Hot-carrier damage that slows itself: five changes and their effects

Lecturer: Take a p-channel transistor stressed at fixed bias. Hot carriers create N traps per unit area near the drain. Each trap captures one electron at once and keeps it, and the trapped electrons lower the drain field E. Two premises make this a model. First, the field falls linearly, E = E₀ − aN, where E₀ is the field without trapped electrons. Second, the generation rate is exponential in the field over the whole range crossed, dN/dt = g exp(E/Eₛ), with constant g and Eₛ.

Here is the question. How does N after a fixed stress time respond if E₀ is raised, if a is halved, or if some electrons are already trapped at the start? What does a stress ten times as long do? And how does a higher E₀ change the time needed to reach a given N? Change one thing at a time, and give me sign and size by reasoning before you calculate.

Student: I need the unchanged case first. Inserting the field gives

dN/dt = k exp(−N/Nₛ), with k = g exp(E₀/Eₛ) and Nₛ = Eₛ/a.

So does the damage stop at Nₛ?

Lecturer: Put N = Nₛ into your equation. The rate is k/e, which is not zero. Now separate the variables: exp(N/Nₛ) dN = k dt. Starting from N = 0 at t = 0, integration gives

Nₛ [exp(N/Nₛ) − 1] = kt,

N(t) = Nₛ ln(1 + y), with y = kt/Nₛ.

The logarithm has no upper bound. What falls towards zero is the rate, dN/dt = k/(1 + y).

Student: Can we have numbers?

Lecturer: For a model transistor, assume Eₛ = 20000 V/cm, a = 2 × 10⁻⁷ V cm and k = 10⁹ cm⁻² s⁻¹. Then Nₛ = 1.00 × 10¹¹ cm⁻². A stress of 10000 s gives y = 100 and N = 4.62 × 10¹¹ cm⁻². All the results below belong to this model.

Student: I would rather write N ∝ tⁿ and work with one exponent.

Lecturer: Then calculate the exponent, defined as the local slope n = d ln N/d ln t = (t/N) dN/dt:

n = y / [(1 + y) ln(1 + y)].

Set u = ln(1 + y), and this becomes n = (1 − exp(−u))/u. That is the average of exp(−s) over s from 0 to u. The function falls with s, so its average falls as the interval grows. It starts from 1 at u → 0, and because it is smaller than 1/u, it tends to 0 at large u. Your one exponent therefore depends on when you read it. At 10000 s it is 0.215.

Student: Does it at least help with the predictions?

Lecturer: It does, for small relative changes. In N = Nₛ ln(1 + kt/Nₛ), k and t occur only as a product. So ∂ln N/∂ln k at fixed t and Nₛ is also n. Differentiating with respect to Nₛ at fixed k and t gives ∂ln N/∂ln Nₛ = 1 − n. Both are positive, and they add up to 1.

CHANGE 1: A HIGHER INITIAL FIELD

Lecturer: Raise E₀ by δE = 10000 V/cm. What happens to N after 10000 s?

Student: The rate constant k is multiplied by r = exp(δE/Eₛ) = 1.65. I would expect N to be multiplied by the same factor.

Lecturer: The sign is right. For the size, compare the two transistors at the same moment. The one with the higher E₀ has ΔN more trapped electrons, and these lower its field by an extra aΔN. What if aΔN reached δE?

Student: Then both would have the same field, and so the same rate. The gap would stop growing. So ΔN cannot exceed δE/a, which is 5.00 × 10¹⁰ cm⁻².

Lecturer: That is the prediction: an increase, capped by the charge that cancels the added field. Now calculate:

ΔN = Nₛ ln[(1 + ry)/(1 + y)].

For r > 1, 1 + ry is smaller than r(1 + y), so ΔN is smaller than Nₛ ln r = δE/a, as you argued. The value is 4.96 × 10¹⁰ cm⁻², an increase of 10.7 percent.

Student: But my factor r came straight from the rate equation. Where did it go wrong?

Lecturer: It holds in the limit y → 0, where N = kt. Shorten the stress to 1 s. Then y = 0.0100 and n = 0.995, and the same δE raises N by 64.3 percent. The feedback needs trapped electrons before it can act.

CHANGE 2: THE SAME FIELD STEP, JUDGED BY LIFETIME

Student: So after a long stress the higher field costs little, and the lifetime should hardly suffer.

Lecturer: Define the lifetime t_f as the time at which N reaches a limit N_f. Before calculating, use the fact that k and t occur as a product.

Student: To reach the same N with the same Nₛ, I need the same kt. If k is multiplied by r, the time is divided by r. That is the full factor again!

Lecturer: Yes, and it does not depend on N_f. The integrated equation gives

t_f = (Nₛ/k) [exp(N_f/Nₛ) − 1].

For N_f = 4 × 10¹¹ cm⁻² the lifetime is 5360 s at the original field and 3250 s at the higher one. That is a loss of 39.3 percent.

Student: How can the same step give 10.7 percent in one case and 39.3 percent in the other?

Lecturer: At late times n is small, so shifting the curve N(t) along the time axis by a fixed factor changes N by a small fraction of its value. For small changes, the relative change of N is n times that of k, while the relative change of t_f is −1 times that of k.

CHANGE 3: WEAKER FEEDBACK

Lecturer: Return to the original E₀ and halve a, so that each trapped electron lowers the field half as much. The rate constant k stays the same.

Student: Nₛ = Eₛ/a doubles. Since Nₛ stands in front of the logarithm, N doubles.

Lecturer: Nₛ also stands inside the logarithm. Try the field argument. Suppose N were doubled at every moment. What would aN be?

Student: Half of a times twice N, so the same lowering as before. Then the field and the rate would also be as before. But to have twice as many traps at every moment, I would need twice the rate. So N must rise by less than a factor of 2. And it must rise, because at any given N above zero the field is now higher.

Lecturer: Good. The calculation gives

N(a/2)/N(a) = 2 ln(1 + y/2)/ln(1 + y),

where y is the original value. The ratio is below 2 because ln(1 + y/2) < ln(1 + y). It is above 1 because (1 + y/2)² = 1 + y + y²/4 exceeds 1 + y. After 10000 s it equals 1.70.

Student: More trapped electrons, so the drain field ends up lower?

Lecturer: Check the product aN = Eₛ ln(1 + kt/Nₛ). Doubling Nₛ makes it smaller. The lowering goes from 9.23 × 10⁴ V/cm to 7.86 × 10⁴ V/cm. The transistor holds more trapped electrons and still keeps a higher field.

CHANGE 4: ELECTRONS TRAPPED BEFORE THE STRESS

Lecturer: Restore a. Now let N₀ = 2 × 10¹¹ cm⁻² electrons be trapped before the stress starts, at the same place and with the same effect on the field. E₀ still means the field without any trapped electrons.

Student: They were there first, so the final total should be higher by N₀.

Lecturer: Does the rate know whether an electron was trapped before the stress or during it?

Student: No, it depends on the total N alone. So this transistor behaves like a fresh one that has already been stressed for some time t₀. It has a head start in time. The fresh curve flattens, so the same head start is worth less and less in N. The total is higher, but by less than N₀, and fewer new traps are generated.

Lecturer: Then the calculation is short. The head start is the time a fresh transistor needs to reach N₀:

t₀ = (Nₛ/k) [exp(N₀/Nₛ) − 1] = 639 s.

The total is Nₛ ln[1 + k(t + t₀)/Nₛ]. Its lead over the fresh transistor is

Nₛ ln[1 + kt₀/(Nₛ + kt)].

At t = 0 the lead is N₀, and at large t it tends to zero. After 10000 s it is 6.13 × 10⁹ cm⁻², or 3.07 percent of N₀. Newly generated traps number 2.68 × 10¹¹ cm⁻², against 4.62 × 10¹¹ cm⁻² in the fresh transistor.

Student: So if I count new traps alone, the pre-filled transistor looks more robust?

Lecturer: By that count, yes. By total trapped charge it is behind at every finite time. State which quantity you compare.

CHANGE 5: TEN TIMES THE STRESS TIME

Lecturer: Last one. Take the fresh transistor and extend the stress from 10000 s to ten times as long.

Student: Here I can use my exponent. With n = 0.215, N is multiplied by 10ⁿ = 1.64.

Lecturer: Is that too high or too low?

Student: The exponent keeps falling while the stress continues. The growth in ln N is the integral of n over ln t, so using the starting value throughout gives too much. Using the final value throughout would give too little.

Lecturer: So you have two bounds. At the end of the longer stress n = 0.145, and the lower bound is 1.40. The calculated ratio is

ln(1 + 10y)/ln(1 + y) = 1.50.

The added density is Nₛ ln[(1 + 10y)/(1 + y)] = 2.29 × 10¹¹ cm⁻².

Student: And the next factor of ten in time?

Lecturer: Replace y by 10y in that expression. As y grows, the fraction inside the logarithm rises towards 10, so the increment per decade of time rises towards Nₛ ln 10 = 2.30 × 10¹¹ cm⁻². The exponent meanwhile tends to zero, because a nearly constant increment is divided by an ever larger N.

The plot below shows N against stress time for the unchanged transistor (Eₛ = 20000 V/cm, a = 2 × 10⁻⁷ V cm, k = 10⁹ cm⁻² s⁻¹) and for three separate changes: E₀ raised by 10000 V/cm, a halved at the same k, and N₀ = 2 × 10¹¹ cm⁻² electrons trapped beforehand. On the logarithmic time axis, the higher field shifts the whole curve to the left, so it crosses the limit N_f earlier, while at late times its lead in N stays nearly constant. Halving a makes the late rise steeper, and the curve with electrons trapped beforehand merges with the unchanged one.

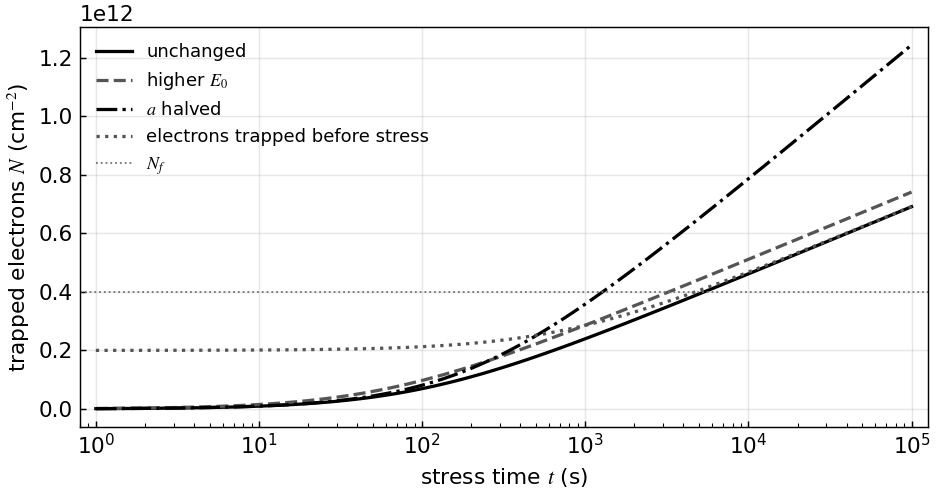

